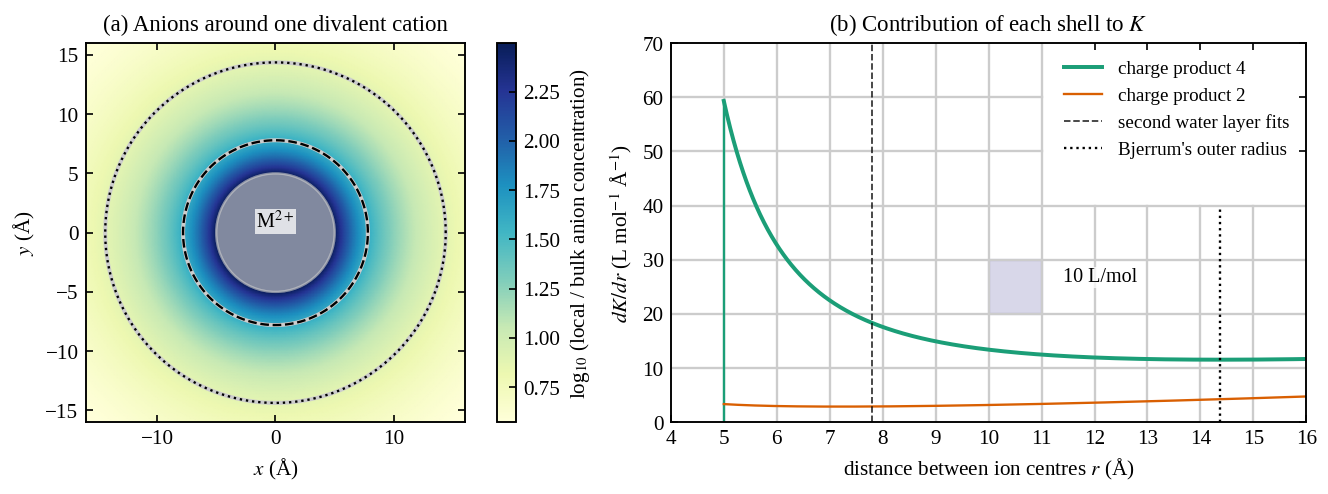

The **association constant of an ion pair** measures how readily a cation and an anion stay near each other in solution. It equals the concentration of pairs divided by the product of the free-ion concentrations. When pairs are defined by distance, its value in the dilute limit is an area under a curve such as those in panel (b):

$$K(r_o)=4\pi N_A\int_a^{r_o} r^2\,e^{|z_+z_-|\,l_B/r}\,dr .$$

Here $r$ is the distance between ion centres, $a$ the distance of closest approach, and $r_o$ the outermost distance at which an anion still counts as paired. The charge numbers are $z_+$ and $z_-$, and $N_A$ is Avogadro's constant. The Bjerrum length $l_B$ is the distance at which two unit charges interact with energy $k_BT$.

The example treats water at 25 °C as a uniform dielectric with a relative permittivity of 78, which gives $l_B\approx7.2$ Å. Contact is set at 5 Å, a plausible distance for two ions that keep one layer of water between them. No anion centre enters the grey disc in panel (a).

**Estimating the constant.** Each full grid square in panel (b) has the area of the shaded one, 10 L/mol. For two divalent ions (charge product 4, teal), the region between contact and the dashed line can be split into three columns:

| Range of $r$ (Å) | Mean height (L mol⁻¹ Å⁻¹) | Area (L/mol) |
|---|---:|---:|
| 5 to 6 | 44 | 44 |
| 6 to 7 | 27 | 27 |
| 7 to 7.8 | 20 | 16 |

The sum is 87 L/mol. It counts the anions that are too close for a second layer of water to fit between the ions.

The remaining region, from the dashed to the dotted line, is 6.6 Å wide. The curve is so flat there that a single mean height, judged by eye, is enough. Multiplied by the width, it gives a second area equal to the first within reading error. The sum of the two is the association constant according to Bjerrum, who placed the outer limit at the minimum of the curve. About half of the pairs in his count therefore have room for a second water layer.

**Position of the minimum.** Two factors compete in the integrand. The Boltzmann factor falls with distance, while the area of a spherical shell grows as $r^2$. From contact to the dashed circle, the colours in panel (a) show the local anion concentration falling about eightfold. The shell area increases by a factor of $(7.8/5)^2\approx2.4$, so the teal curve falls only by a factor of a little more than three. Further out the two trends balance, at

$$q=\tfrac12\,|z_+z_-|\,l_B .$$

At this distance the attraction energy is exactly $2k_BT$, whatever the charges, temperature or permittivity, provided that $q$ lies outside contact. The local anion concentration is then $e^2\approx7.4$ times the bulk value. The colour at the dotted circle in panel (a) corresponds to this enrichment, and it passes smoothly through the circle. Bjerrum's radius marks a minimum in the number of anions per shell, with no boundary in their concentration.

**Sensitivity to the outer limit.** The height of a curve at the chosen limit is the amount by which $K$ changes when that limit moves by 1 Å. For the teal curve, the height at the dotted line is only about 7 per cent of the total area up to that line. Bjerrum's constant for two divalent ions thus depends weakly on small shifts of the limit, although a cut at the dashed line would halve it.

For a charge product of 2 (orange), such as a divalent ion with a monovalent one, $q$ is halved to 7.2 Å. With the same contact distance, the area from 5 Å to this limit is about

$$2.2\ \text{Å}\times3\ \mathrm{L\,mol^{-1}\,Å^{-1}}\approx6.6\ \mathrm{L/mol},$$

less than one grid square. Moving the limit outward by 1 Å adds about 3 L/mol, nearly half of the original value. For such weakly attracting ions, two constants can be compared only if both count pairs out to the same distance.

**Range of validity.** The areas apply at infinite dilution. At finite concentration, other ions screen the attraction and lower the constant. Even in the dilute limit, the estimate for divalent ions is good only to a factor of a few, because the contact distance and the response of water between the ions enter through an exponential. Measured constants for divalent metal sulfates, extrapolated to zero ionic strength, are of the order of $10^2$ L/mol. This agrees in size with a cut at either line, but cannot decide between them: the measured values may also include pairs in which sulfate has displaced a water molecule and touches the metal ion directly.